Inferring an oxide's permittivity from the grid potential of one fixed charge

The problem

A fixed charge q = +e, where e is the elementary charge, sits on one node of a cubic grid of spacing h = 0.5 nm inside thick SiO₂. We model the oxide as an infinite, uniform, linear dielectric without mobile charge, with permittivity ε = εᵣε₀ in SI units. Far from the charge the potential tends to a constant Vb. Nodes carry integer labels n = (n₁, n₂, n₃), with the charge at (0, 0, 0).

The following node potentials represent the output of a seven-point Poisson solver. They were made for this exercise and rounded to steps of 0.01 V.

Node (0, 0, 0): V₀ = 2.56 V
Node (1, 0, 0): V₁ = 1.01 V
Node (2, 0, 0): V₂ = 0.61 V

Find εᵣ and Vb with their uncertainties, and predict the depth of the Coulomb well on other grids. Since the readings are made up, the answers describe the model oxide.

The forward model

Apply Gauss's law to the cube of side h around node n. Each face has area h², and the stencil takes the outward field through it as (V(n) − V(m))/h, where m is the neighbour behind that face. Summing over the six faces gives

εh Σₘ [V(n) − V(m)] = q δ(n),

where δ(n) is 1 at the origin and 0 elsewhere. Write

V(n) = Vb + A g(n), with A = q/(εh).   (1)

Then Σₘ [g(n) − g(m)] = δ(n), and g vanishes at infinity. This equation contains neither h nor ε, so the g(n) are pure numbers.

On a wave exp(ik·n) the stencil acts as multiplication by D = 2 Σⱼ (1 − cos kⱼ), with j = 1, 2, 3. Hence

g(n) = (2π)⁻³ ∫ exp(ik·n)/D d³k,

with each kⱼ running from −π to π. Insert 1/D = ∫ exp(−tD) dt, with t from 0 to ∞. The three k integrals separate, and each gives a modified Bessel function I(nⱼ, 2t) of order nⱼ:

g(n) = ∫ exp(−6t) I(n₁, 2t) I(n₂, 2t) I(n₃, 2t) dt.   (2)

At large t the integrand falls as (4πt)^(−3/2), so the integral converges. At the three nodes of the data it gives

g₀ = 0.2527, g₁ = 0.08606, g₂ = 0.04289.

The self-potential S = V₀ − Vb is therefore

S = 0.2527 q/(εh) = 3.176 q/(4πεh).   (3)

An electron on the charged node has potential energy −eS relative to the distant oxide, so S measures the depth of the well.

Inverting the data

In (1), q and ε enter through their ratio, so the known charge is needed to obtain ε. By cubic symmetry the six neighbours of the origin are equivalent, and the stencil equation there reads 6(g₀ − g₁) = 1. Subtracting V₁ from V₀ removes Vb. With w = 6·g₀ = 1.516,

A = 6(V₀ − V₁) = 9.30 V,
εᵣ = q/[6ε₀h(V₀ − V₁)] = 3.89,
S = w(V₀ − V₁) = 2.350 V,
Vb = (1 − w)V₀ + wV₁ = 0.210 V.

How the reading errors carry through

Take q and h as free of error. Each reading is off by at most half a rounding step, d = 5 mV. Assume these errors are independent and uniform between −d and d. Each then has variance d²/3 and standard deviation σ = d/√3 = 2.9 mV.

A combination aV₀ + bV₁ has standard deviation σ√(a² + b²). Thus

σ(A) = 6√2 σ = 24 mV,
σ(S) = √2 wσ = 6.2 mV,
σ(Vb) = σ√[(w − 1)² + w²] = 4.6 mV.

Since εᵣ is proportional to 1/(V₀ − V₁), to first order in the errors

σ(εᵣ)/εᵣ = √2 σ/(V₀ − V₁) = 0.26 %,

so εᵣ = 3.89 ± 0.01. In the worst case the difference V₀ − V₁ shifts by ±2d, which confines εᵣ to the interval from 3.87 to 3.92.

Checking with the third reading

A and Vb share their input errors, so we express the prediction Vb + Ag₂ through the independent readings. With c = 6(g₀ − g₂) = 1.259,

V₂(predicted) = (1 − c)V₀ + cV₁ = 0.608 V.

The reading minus this prediction is 1.5 mV. Because c > 1, rounding can produce a residual of up to d[1 + (c − 1) + c] = 2cd = 12.6 mV. The third reading is consistent with the model.

Suppose instead that we fitted the continuum potential Vb + q/(4πεr) to V₁ and V₂, at distances r = h and 2h. This gives

εᵣ(continuum fit) = q/[8πε₀h(V₁ − V₂)] = 3.60,

with a relative standard deviation √2 σ/(V₁ − V₂) = 1.0 %. By (1), even unrounded readings would yield the model's εᵣ multiplied by 1/[8π(g₁ − g₂)] = 0.922. This bias of 7.8 % exceeds the rounding uncertainty. It contains no h, so repeating the fit on the same two node labels of a finer grid leaves it unchanged.

The well on other grids

By (3), a grid of spacing h′ gives S′ = S h/h′, and the standard deviation scales by the same factor:

h′ = 1 nm: S′ = 1.175 ± 0.003 V
h′ = 0.5 nm: S′ = 2.350 ± 0.006 V
h′ = 0.25 nm: S′ = 4.701 ± 0.012 V
h′ = 0.125 nm: S′ = 9.402 ± 0.025 V

Each halving of the spacing doubles the depth, which has no finite limit as h′ → 0. The quantity that carries over between grids is the product Sh = g₀q/ε = 1.175 V·nm. In a variability study using this model, samples with identical charge and permittivity but different grid spacings acquire a spread in well depth that is produced by the mesh.

The well deepens ever more steeply as the grid is refined, from 1.175 V at h′ = 1 nm to 9.402 V at h′ = 0.125 nm, although the charge and the oxide stay the same. The curve is S′ = Sh/h′ for q = +e and εᵣ = 3.89, and the points are the four grids listed above. The vertical line marks the spacing h = 0.5 nm of the readings, from which the other depths are predicted.

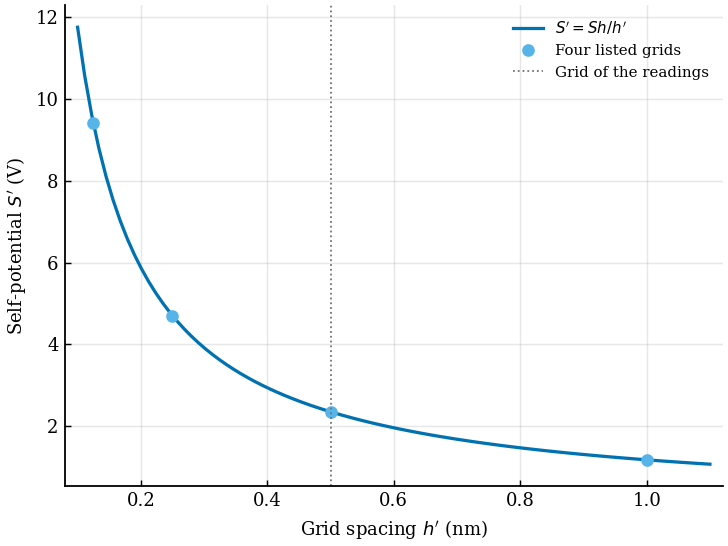

